\section*{Equilibrium pressure over a biaxially stressed film}

A film that is clamped to its substrate and stressed in its plane stores elastic energy. A film unit that leaves as a gas molecule gives up its share of that energy, so the equilibrium pressure of the gas product rises. For a flat, isotropic, linearly elastic film under equal biaxial stress $\sigma$ the rise is
\begin{equation}
\ln\frac{p}{p_0}=\frac{V_m(1-\nu)\,\sigma^2}{E\,RT}.
\label{eq:general}
\end{equation}
Here $V_m$ is the molar volume of the unstressed film, $E$ its Young's modulus, $\nu$ its Poisson ratio and $T$ the temperature. This tutorial derives the result from a model with one site and one elastic mode, puts in numbers for a TiN hard mask in chlorine, and compares the model with the continuum derivation.

\subsection*{Reaction and conventions}

The removal reaction of the model is
\begin{equation}
\mathrm{TiN(s)}+2\,\mathrm{Cl_2}\rightleftharpoons \mathrm{TiCl_4}+\tfrac12\,\mathrm{N_2}.
\label{eq:reaction}
\end{equation}
One molecule of $\mathrm{TiCl_4}$ carries one film unit, that is, one formula unit of TiN counted by its titanium atom. The following conventions hold throughout.
\begin{itemize}
\item Tension is positive and compression is negative. The hard mask has $\sigma=-3$ GPa.
\item $p$ is the partial pressure of $\mathrm{TiCl_4}$ in equilibrium with the stressed film, and $p_0$ is the same quantity at $\sigma=0$. The temperature and the pressures of $\mathrm{Cl_2}$ and $\mathrm{N_2}$ are the same in both cases.
\item The gases are ideal, and the mechanical load of the gas on the film surface is set to zero.
\item Strains are measured from the unstressed film at the same temperature. Energy densities refer to the unstressed volume.
\item The substrate fixes the in-plane strain, and this strain does not change when a film unit leaves.
\end{itemize}

The gas supplies a film unit at the chemical potential
\begin{equation}
\mu=\mu_{\mathrm{TiCl_4}}+\tfrac12\mu_{\mathrm{N_2}}-2\mu_{\mathrm{Cl_2}} .
\end{equation}
With the other two pressures fixed, a change of the $\mathrm{TiCl_4}$ pressure from $p_0$ to $p$ raises $\mu$ by $k_BT\ln(p/p_0)$. The task is to find how far $\mu$ must rise to balance the stressed film.

\subsection*{The model: one site, one mode}

Take a growth site at a step on the film surface. It is either empty or holds one film unit. After a unit has been added, the next site is equivalent to the first, so one site represents the growth or removal of the whole film.

The unit is a small block of unstressed volume $v$ with its edges along the cube axes. Two edges lie in the film plane and have the strain $e$ imposed by the substrate. The third edge is normal to the surface and has a strain $\eta$ that is free to fluctuate. For a cubic crystal with elastic constants $C_{11}$ and $C_{12}$, the elastic energy per unstressed volume is
\begin{equation}
u(e,\eta)=(C_{11}+C_{12})\,e^2+2C_{12}\,e\,\eta+\tfrac12 C_{11}\,\eta^2 .
\label{eq:u}
\end{equation}
The constant $C_{44}$ multiplies shear strains, which are zero here. Completing the square in $\eta$ gives
\begin{equation}
u(e,\eta)=\tfrac12 C_{11}\left(\eta+\frac{2C_{12}}{C_{11}}\,e\right)^2+M e^2,
\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:M}
\end{equation}
The first term is a spring whose rest position depends on $e$. The second term is the energy that remains when the normal strain has relaxed. The coefficient $M$ is the biaxial modulus.

The mode is treated classically, and $\eta$ runs over all real values. Its configurational sum is a Gaussian integral:
\begin{equation}
q(e)=\int_{-\infty}^{\infty}\exp\left[-\frac{v\,u(e,\eta)}{k_BT}\right]d\eta
=\sqrt{\frac{2\pi k_BT}{vC_{11}}}\;\exp\left(-\frac{vMe^2}{k_BT}\right).
\label{eq:q}
\end{equation}
The square root does not contain $e$. The imposed strain shifts the centre of the Gaussian and leaves its width unchanged.

\subsection*{From strain to stress}

The free energy of the mode is $-k_BT\ln q(e)$. A change $de$ deforms both in-plane directions, so the isothermal work per unstressed volume is $2\sigma\,de$. Therefore
\begin{equation}
2\sigma=-\frac{k_BT}{v}\,\frac{d\ln q}{de}=2Me,
\qquad \sigma=Me .
\label{eq:stress}
\end{equation}
The mean normal strain is the centre of the Gaussian,
\begin{equation}
\langle\eta\rangle=-\frac{2C_{12}}{C_{11}}\,e ,
\label{eq:eta}
\end{equation}
and the mean normal stress is $2C_{12}e+C_{11}\langle\eta\rangle=0$. The model thus meets the condition of a free surface on average.

\subsection*{Balance with the gas}

Let the constant $a$ collect the binding energy of the unstrained unit and all internal motions that do not depend on $e$. The statistical weights of the occupied and the empty site have the ratio
\begin{equation}
\frac{W_{\mathrm{occ}}}{W_{\mathrm{empty}}}=a\,q(e)\,e^{\mu/k_BT}.
\label{eq:weights}
\end{equation}
(The symbol $e$ in the last factor is the base of the exponential function.) If this ratio exceeds 1, each further unit raises the weight and the film grows. If it is below 1, the film is removed. Equilibrium requires the ratio 1, which means that the site is occupied half of the time.

Writing this condition for the stressed and for the unstressed film and dividing the two equations removes $a$:
\begin{equation}
\frac{p}{p_0}=\frac{q(0)}{q(e)}=\exp\left(\frac{vMe^2}{k_BT}\right).
\end{equation}
With $e=\sigma/M$ from Eq.~(\ref{eq:stress}), the closed solution of the model is
\begin{equation}
\ln\frac{p}{p_0}=\frac{v\,\sigma^2}{M\,k_BT}.
\label{eq:model}
\end{equation}
No expansion in the stress was made. Within the harmonic energy of Eq.~(\ref{eq:u}) the formula holds for every value of $\sigma$. Since $\sigma$ enters as a square, tension and compression of equal size give the same pressure.

\subsection*{Numbers for the hard mask}

The elastic constants are compiled values for rock-salt TiN, listed by X. Wang et al. (2016) without a stated temperature: $C_{11}=625$ GPa, $C_{12}=165$ GPa and $C_{44}=163$ GPa. The model uses them unchanged at $T=500$ K. The volume per film unit is an assumed parameter, $v=0.02\ \mathrm{nm^3}$, which corresponds to $V_m=N_Av=12.0\ \mathrm{cm^3/mol}$. The film is assumed to have a cube axis along its normal. The pressure shifts below are therefore results for this model film.

The calculation takes four steps.
\begin{enumerate}
\item Equation~(\ref{eq:M}) gives the biaxial modulus $M=703$ GPa.
\item The in-plane strain is $e=\sigma/M=-0.427\,\%$, and the mean normal strain is $\langle\eta\rangle=0.225\,\%$. The film is squeezed in its plane and expands along its normal.
\item The stored energy density is $\sigma^2/M=12.8$ MPa, where 1 MPa equals 1 $\mathrm{J/cm^3}$. Per film unit this is 1.60 meV, to be compared with $k_BT=43.1$ meV.
\item The quotient of these two energies is $\ln(p/p_0)=0.0371$, so $p/p_0=1.038$.
\end{enumerate}
The compressive stress raises the equilibrium pressure of $\mathrm{TiCl_4}$ by 3.78 percent. The table repeats the calculation for other stresses.

\begin{center}
\begin{tabular}{cccc}
\hline
$\sigma$ (GPa) & $e$ (\%) & $\ln(p/p_0)$ & $p/p_0$ \\
\hline
$-1$ & $-0.142$ & 0.00412 & 1.004 \\
$-2$ & $-0.285$ & 0.0165 & 1.017 \\
$-3$ & $-0.427$ & 0.0371 & 1.038 \\
$3$ & $0.427$ & 0.0371 & 1.038 \\
\hline
\end{tabular}
\end{center}

Doubling the stress multiplies the logarithm by four. The last two rows differ in the sign of the strain and agree in the pressure.

The thermal motion of the single mode is also known in closed form. From Eq.~(\ref{eq:q}), the root-mean-square fluctuation of $\eta$ about its mean is $\sqrt{k_BT/(vC_{11})}=2.35\,\%$. It is larger than the mean normal strain caused by the stress. It nevertheless drops out of $p/p_0$, because it is the same in the stressed and in the unstressed unit.

\subsection*{Comparison with the general statement}

The continuum derivation considers a flat film with a free surface. For an isotropic solid under equal biaxial stress, Hooke's law gives the in-plane strain
\begin{equation}
e=\frac{\sigma-\nu\sigma}{E}=\frac{(1-\nu)\,\sigma}{E}.
\end{equation}
The work stored per unstressed volume during isothermal loading is
\begin{equation}
w=\int_0^e 2\sigma(e')\,de'=\frac{E}{1-\nu}\,e^2=\frac{(1-\nu)\,\sigma^2}{E}.
\label{eq:w}
\end{equation}
A film of $n$ moles at fixed in-plane strain has the free energy $n(g_0+V_mw)$, plus a surface term. Removing material evenly from a flat film leaves the surface area unchanged, so the surface term does not contribute to the derivative with respect to $n$. The chemical potential of the film is $g_0+V_mw$. Setting $RT\ln(p/p_0)=V_mw$ gives Eq.~(\ref{eq:general}).

To compare this with the model, find $E$ and $\nu$ of the block for a pull along one cube axis with the other faces free. Zero stress on a side face requires $C_{12}e_1+(C_{11}+C_{12})e_2=0$, where $e_1$ is the strain along the pull and $e_2$ is the strain across it. Hence
\begin{equation}
\nu=\frac{C_{12}}{C_{11}+C_{12}},
\qquad
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},
\qquad
\frac{E}{1-\nu}=M .
\label{eq:Enu}
\end{equation}
With $V_m=N_Av$ and $R=N_Ak_B$, Eq.~(\ref{eq:model}) turns into Eq.~(\ref{eq:general}) term by term. The compiled constants give $E=556$ GPa and $\nu=0.209$ along the cube axes. Putting these into Eq.~(\ref{eq:general}) yields $\ln(p/p_0)=0.0371$, the value found from the model.

The word ``isotropic'' needs care for this crystal. Isotropy requires $2C_{44}=C_{11}-C_{12}$, whereas the compiled constants give $2C_{44}/(C_{11}-C_{12})=0.709$. The crystal is therefore anisotropic, and $E$ and $\nu$ must be referred to stated axes. For a film with a cube axis along its normal, the cube-axis values of Eq.~(\ref{eq:Enu}) are the right ones, because the model derived Eq.~(\ref{eq:model}) from the cubic energy without assuming isotropy.

\subsection*{What ``to this order'' means}

The equality of tension and compression rests on the quadratic energy. Suppose that the relaxed energy density has a cubic term with coefficient $G$:
\begin{equation}
w(e)=Me^2+Ge^3 .
\end{equation}
The stress is then $\sigma=\tfrac12\,dw/de=Me+\tfrac32Ge^2$. Solving for the strain to second order gives $e=\sigma/M-3G\sigma^2/(2M^3)$, and insertion into $w$ yields
\begin{equation}
w=\frac{\sigma^2}{M}-\frac{2G}{M^3}\,\sigma^3+O(\sigma^4).
\end{equation}
The cubic term changes sign with $\sigma$. A difference between tension and compression thus first appears in third order, while the second-order term is the one in Eq.~(\ref{eq:general}).

There is no first-order term. Using the product $|\sigma|V_m$ as the energy per mole, as if the stress were a pressure acting on the surface from which units leave, would replace $\sigma^2/M$ by $|\sigma|$. For the hard mask this would make the logarithm too large by the factor $M/|\sigma|=234$. The normal stress at the free surface is zero, so this work term is absent.

\subsection*{Use in an etching or deposition diagram}

Let $p_T$ be the actual partial pressure of $\mathrm{TiCl_4}$. By Eq.~(\ref{eq:weights}), the weight ratio of the site is $p_T/p$ for the stressed film and $p_T/p_0$ for the unstressed film. Three cases follow.
\begin{itemize}
\item For $p_T<p_0$, both films are removed.
\item For $p_0<p_T<p$, the unstressed film grows and the stressed film is removed.
\item For $p_T>p$, both films grow.
\end{itemize}
At $p_T=p_0$ the site on the unstressed film is half occupied. The site on the stressed film then has the occupation $1/(1+p/p_0)=0.4907$.

The driving force for removal, per mole of film, is $RT\ln(p/p_T)$. At given gas pressures the stress adds $RT\ln(p/p_0)=V_m\sigma^2/M=154$ J/mol to it. This addition does not depend on $p_T$.

The comparison of $p_T$ with $p_0$ and $p$, which separates the three cases above, is drawn in the figure as a function of the stress, at $T=500$ K with $v=0.02\ \mathrm{nm^3}$ and the compiled elastic constants. Below both lines both films are removed, above both lines both films grow, and between them the unstressed film grows while the stressed film is removed. This intermediate region closes at $\sigma=0$ and widens equally towards tension and compression.

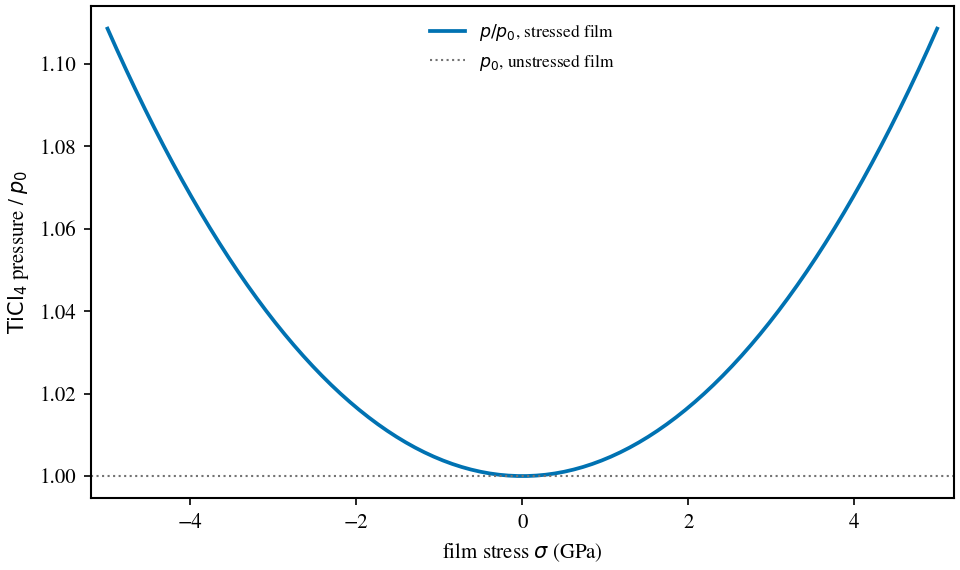

\subsection*{Problems}

\textbf{1.} Which stress raises the equilibrium pressure of $\mathrm{TiCl_4}$ over the model film by the factor 1.1 at 500 K?

\textit{Solution.} Solving Eq.~(\ref{eq:model}) for the stress gives $|\sigma|=\sqrt{Mk_BT\ln(p/p_0)/v}=4.81$ GPa, in tension or in compression.

\textbf{2.} The pressures of $\mathrm{TiCl_4}$ and $\mathrm{N_2}$ are held fixed, and the $\mathrm{Cl_2}$ pressure is adjusted until the film is in equilibrium. How does the stress of −3 GPa change this $\mathrm{Cl_2}$ pressure?

\textit{Solution.} The stress multiplies the equilibrium value of $p_{\mathrm{TiCl_4}}\,p_{\mathrm{N_2}}^{1/2}/p_{\mathrm{Cl_2}}^{2}$ by $\exp(v\sigma^2/Mk_BT)$. With the numerator fixed, the $\mathrm{Cl_2}$ pressure is multiplied by $\exp(-v\sigma^2/2Mk_BT)=0.9816$. The stressed film needs less chlorine to reach equilibrium.

\textbf{3.} The $\mathrm{Cl_2}$ pressure is held fixed, but all $\mathrm{TiCl_4}$ and $\mathrm{N_2}$ now come from reaction~(\ref{eq:reaction}) and stay in the same volume. By which factor does the stress of −3 GPa raise the $\mathrm{TiCl_4}$ pressure?

\textit{Solution.} The reaction sets $p_{\mathrm{N_2}}=\tfrac12p_{\mathrm{TiCl_4}}$, so the equilibrium quotient is proportional to $p_{\mathrm{TiCl_4}}^{3/2}$. The logarithm of the pressure ratio is two thirds of the value in Eq.~(\ref{eq:model}), and the factor is 1.025. It is smaller than the factor 1.038 at fixed $\mathrm{N_2}$ pressure, because the nitrogen pressure rises together with the $\mathrm{TiCl_4}$ pressure.